\section*{Question}

A virtual metrology model and a reference model each predict the depth of the same trench in a silicon deep etch. Each prediction is a normal distribution. The two distributions have the same standard deviation $s>0$, and their means are $\mu_V$ (virtual metrology) and $\mu_R$ (reference). The reliance index $\mathrm{RI}$ is the area that lies under both probability densities.

\begin{enumerate}
\item[(a)] Find which density is the smaller one at each depth.
\item[(b)] Express $\mathrm{RI}$ through $s$ and $d=|\mu_V-\mu_R|$.
\item[(c)] Show that a threshold on $\mathrm{RI}$ is a threshold on $d/s$.
\item[(d)] Find how $\mathrm{RI}$ responds to $s$ at fixed $d$, and state what this implies for the depth difference.
\item[(e)] Bound the difference between the probabilities that the two models assign to a depth window.
\item[(f)] Apply the results to one trench.
\end{enumerate}

\section*{Premises and conventions}

The depth variable $y$ runs over the whole real line, as the normal model requires. The predictive densities are
\begin{equation}
f_j(y)=\frac{1}{s\sqrt{2\pi}}\exp\!\left[-\frac{(y-\mu_j)^2}{2s^2}\right],\qquad j=V,R .
\label{eq:dens}
\end{equation}
The height of the region under both curves at depth $y$ is the smaller of the two densities, so the definition of the index reads
\begin{equation}
\mathrm{RI}=\int_{-\infty}^{\infty}\min\{f_V(y),f_R(y)\}\,dy .
\label{eq:def}
\end{equation}
The standard normal density and its cumulative distribution function are
\begin{equation}
\varphi(t)=\frac{e^{-t^2/2}}{\sqrt{2\pi}},\qquad
\Phi(x)=\int_{-\infty}^{x}\varphi(t)\,dt .
\label{eq:phi}
\end{equation}
Since $\varphi$ is even and has unit area, $\Phi(x)+\Phi(-x)=1$.

\section*{Solution}

\subsection*{(a) The smaller density}

The integrand in \eqref{eq:def} does not change when the two models are interchanged. The means may therefore be labelled by size. Let $\mu_-$ be the smaller mean and $\mu_+$ the larger, with densities $f_-$ and $f_+$, and let $m$ be the midpoint:
\begin{equation}
\mu_+-\mu_-=d\ge 0,\qquad m=\frac{\mu_++\mu_-}{2},\qquad \mu_\pm=m\pm\frac d2 .
\label{eq:mid}
\end{equation}
The prefactors in \eqref{eq:dens} are equal because the standard deviations are equal. They cancel in the ratio of the densities, and the terms in $y^2$ cancel in its logarithm:
\begin{equation}
\begin{aligned}
\ln\frac{f_-(y)}{f_+(y)}
&=\frac{(y-\mu_+)^2-(y-\mu_-)^2}{2s^2}\\
&=\frac{(\mu_+-\mu_-)(\mu_++\mu_--2y)}{2s^2}\\
&=\frac{d\,(m-y)}{s^2}.
\end{aligned}
\label{eq:ratio}
\end{equation}
For $d>0$ this logarithm is positive below $m$, zero at $m$ and negative above $m$. Hence
\begin{equation}
\min\{f_-(y),f_+(y)\}=
\begin{cases}
f_+(y), & y\le m,\\
f_-(y), & y\ge m .
\end{cases}
\label{eq:min}
\end{equation}
For $d=0$ the densities coincide, and \eqref{eq:min} holds as well.

\subsection*{(b) The overlap area}

Splitting the integral \eqref{eq:def} at $m$ and inserting \eqref{eq:min} gives
\begin{equation}
\mathrm{RI}=\int_{-\infty}^{m}f_+(y)\,dy+\int_{m}^{\infty}f_-(y)\,dy .
\label{eq:split}
\end{equation}
In the first integral put $t=(y-\mu_+)/s$, so that $dy=s\,dt$. By \eqref{eq:mid} the upper limit becomes $(m-\mu_+)/s=-d/(2s)$, and
\begin{equation}
\int_{-\infty}^{m}f_+(y)\,dy=\int_{-\infty}^{-d/(2s)}\varphi(t)\,dt=\Phi\!\left(-\frac{d}{2s}\right).
\label{eq:left}
\end{equation}
In the second integral put $t=(\mu_--y)/s$, so that $dy=-s\,dt$. The lower limit $y=m$ becomes $t=-d/(2s)$, and $y\to\infty$ becomes $t\to-\infty$. The minus sign of $dy$ reverses the order of the limits:
\begin{equation}
\int_{m}^{\infty}f_-(y)\,dy=\int_{-\infty}^{-d/(2s)}\varphi(t)\,dt=\Phi\!\left(-\frac{d}{2s}\right).
\label{eq:right}
\end{equation}
The two tails have equal area, and their sum is
\begin{equation}
\boxed{\;\mathrm{RI}=2\,\Phi\!\left(-\frac{d}{2s}\right),\qquad d\ge 0\;}
\label{eq:main}
\end{equation}
With $\Phi(-x)=\tfrac12\operatorname{erfc}(x/\sqrt2)$ the same result reads
\begin{equation}
\mathrm{RI}=\operatorname{erfc}\!\left(\frac{d}{2\sqrt2\,s}\right).
\label{eq:erfc}
\end{equation}

\subsection*{(c) The threshold}

Define the scaled disagreement $u=d/s$ and the function $G(u)=2\Phi(-u/2)$ for $u\ge0$. Then $\mathrm{RI}=G(u)$. The chain rule, with $\Phi'=\varphi$ and $\varphi$ even, gives
\begin{equation}
G'(u)=2\,\varphi\!\left(-\frac u2\right)\left(-\frac12\right)=-\varphi\!\left(\frac u2\right)<0 .
\label{eq:slope}
\end{equation}
Thus $G$ is continuous and strictly decreasing. Its value at the origin is $G(0)=2\Phi(0)=1$, and $G(u)\to0$ as $u\to\infty$. It therefore maps $[0,\infty)$ one-to-one onto $(0,1]$.

Let a prediction be accepted when $\mathrm{RI}\ge R_T$, with a chosen threshold $0<R_T<1$. There is one number $u_T>0$ with $G(u_T)=R_T$. Solving $2\Phi(-u_T/2)=R_T$ gives
\begin{equation}
u_T=-2\,\Phi^{-1}\!\left(\frac{R_T}{2}\right).
\label{eq:uT}
\end{equation}
The argument $R_T/2$ is below $1/2$, so the inverse function is negative there and $u_T$ is positive, as required. Because $G$ decreases, the inequality reverses when it is carried over to $u$:
\begin{equation}
\boxed{\;\mathrm{RI}\ge R_T\quad\Longleftrightarrow\quad \frac ds\le u_T\;}
\label{eq:rule}
\end{equation}

\subsection*{(d) The role of the standard deviation}

At fixed $d$, the derivative of $u=d/s$ with respect to $s$ is $-d/s^2$. With \eqref{eq:slope},
\begin{equation}
\left(\frac{\partial\,\mathrm{RI}}{\partial s}\right)_{d}
=-\varphi\!\left(\frac{d}{2s}\right)\left(-\frac{d}{s^2}\right)
=\frac{d}{s^2}\,\varphi\!\left(\frac{d}{2s}\right).
\label{eq:ds}
\end{equation}
For $d>0$ this is positive, so broader predictive distributions raise the index although the means stay equally far apart. Solving the condition in \eqref{eq:rule} for each variable in turn gives two equivalent forms of the acceptance rule:
\begin{equation}
d\le d_T=s\,u_T,\qquad s\ge s_T=\frac{d}{u_T}.
\label{eq:forms}
\end{equation}
The first form is a limit in units of length once $s$ is fixed. The second form shows that any given $d$ is accepted if $s$ is large enough. A threshold on $\mathrm{RI}$ without a bound on $s$ therefore sets no bound on the depth difference.

Three assumed standard deviations, $s=$ 0.10, 0.20 and 0.40 $\mu$m, are compared in the figure, which shows $\mathrm{RI}$ against $d$ together with a fixed threshold $R_T=$ 0.60. The broader the distributions, the farther to the right the curve meets the threshold: the largest accepted difference $d_T$ grows from 0.105 $\mu$m for the narrowest to 0.420 $\mu$m for the broadest.

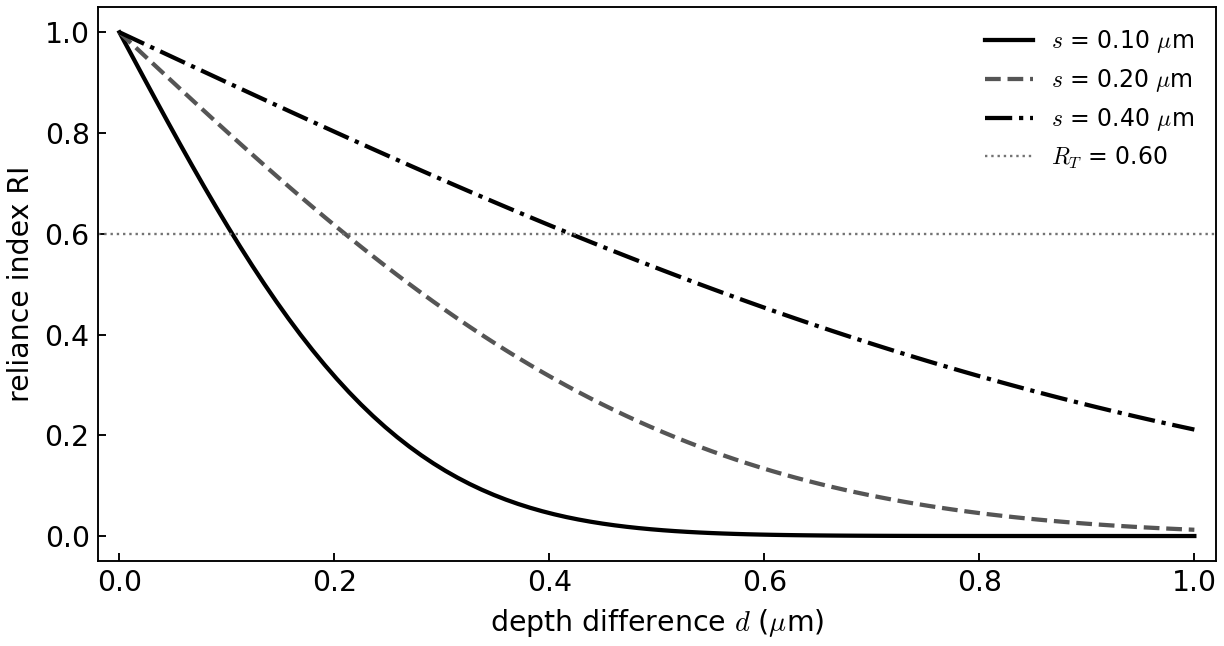

Adding the same constant to both means leaves $d$ and $s$ unchanged, and by \eqref{eq:main} it leaves $\mathrm{RI}$ unchanged. The index thus measures agreement between the models; a constant offset common to both means does not alter it.

\subsection*{(e) Probabilities of a depth window}

Let $A$ be a depth window, and let $P_\pm(A)$ be the probabilities that the densities $f_\pm$ assign to it. By \eqref{eq:ratio}, the difference $f_--f_+$ is non-negative for $y\le m$ and non-positive for $y\ge m$. Dropping the part of $A$ above $m$ cannot lower the integral of this difference, and neither can adding the points below $m$ that $A$ lacks. Hence
\begin{equation}
\begin{aligned}
P_-(A)-P_+(A)&=\int_A\,[f_-(y)-f_+(y)]\,dy\\
&\le\int_{-\infty}^{m}[f_-(y)-f_+(y)]\,dy\\
&=\Phi\!\left(\frac{d}{2s}\right)-\Phi\!\left(-\frac{d}{2s}\right)\\
&=1-2\,\Phi\!\left(-\frac{d}{2s}\right)=1-\mathrm{RI}.
\end{aligned}
\label{eq:tv}
\end{equation}
The same argument holds for the complement $A^c$ of the window. Since $P_\pm(A^c)=1-P_\pm(A)$, it bounds the difference of opposite sign:
\begin{equation}
P_+(A)-P_-(A)=P_-(A^c)-P_+(A^c)\le 1-\mathrm{RI}.
\label{eq:tv2}
\end{equation}
Together, \eqref{eq:tv} and \eqref{eq:tv2} give
\begin{equation}
|P_V(A)-P_R(A)|\le 1-\mathrm{RI}.
\label{eq:bound}
\end{equation}
The half-line $A=(-\infty,m]$ attains the bound, so no smaller bound holds for all windows. This gives the threshold a meaning: if the models may differ by at most $\delta$ in the probability of any window, with $0<\delta<1$, the matching choice is $R_T=1-\delta$.

\subsection*{(f) Numerical illustration}

For one trench in a model deep etch, the virtual metrology model predicts a mean depth of 50.30 $\mu$m and the reference model 50.12 $\mu$m. The common standard deviation is assumed to be $s=$ 0.20 $\mu$m. The prescribed threshold is $R_T=$ 0.60, and the specification window runs from 49.6 to 50.4 $\mu$m.

The disagreement and its scaled value are
\begin{equation}
d=0.18\ \mu\mathrm{m},\qquad
\frac ds=0.90.
\end{equation}
Equation \eqref{eq:main} gives
\begin{equation}
\mathrm{RI}=2\,\Phi\!\left(-\frac{0.90}{2}\right)=0.653.
\end{equation}
Numerical integration of the smaller density, as in definition \eqref{eq:def}, gives 0.653, in agreement with the closed form.

From \eqref{eq:uT} and \eqref{eq:forms}, the threshold corresponds to
\begin{equation}
u_T=1.05,\qquad d_T=s\,u_T=0.210\ \mu\mathrm{m}.
\end{equation}
The index lies above $R_T$ and the disagreement lies below $d_T$. Both forms of the rule accept the prediction, as \eqref{eq:rule} demands. With the same two means, the prediction would be rejected if the common standard deviation were below $s_T=d/u_T=$ 0.172 $\mu$m.

For a window from $y_1$ to $y_2$, each model assigns the probability
\begin{equation}
P_j=\Phi\!\left(\frac{y_2-\mu_j}{s}\right)-\Phi\!\left(\frac{y_1-\mu_j}{s}\right),\qquad j=V,R .
\end{equation}
For the specification window this gives $P_V=$ 0.691 and $P_R=$ 0.915. Their difference in magnitude is 0.223, which is below the bound $1-\mathrm{RI}=$ 0.347 from \eqref{eq:bound}. These values belong to the model with the assumed $s$. For this trench the final result is
\begin{equation}
\boxed{\;\mathrm{RI}=0.653>R_T=0.60:\ \text{prediction accepted}\;}
\end{equation}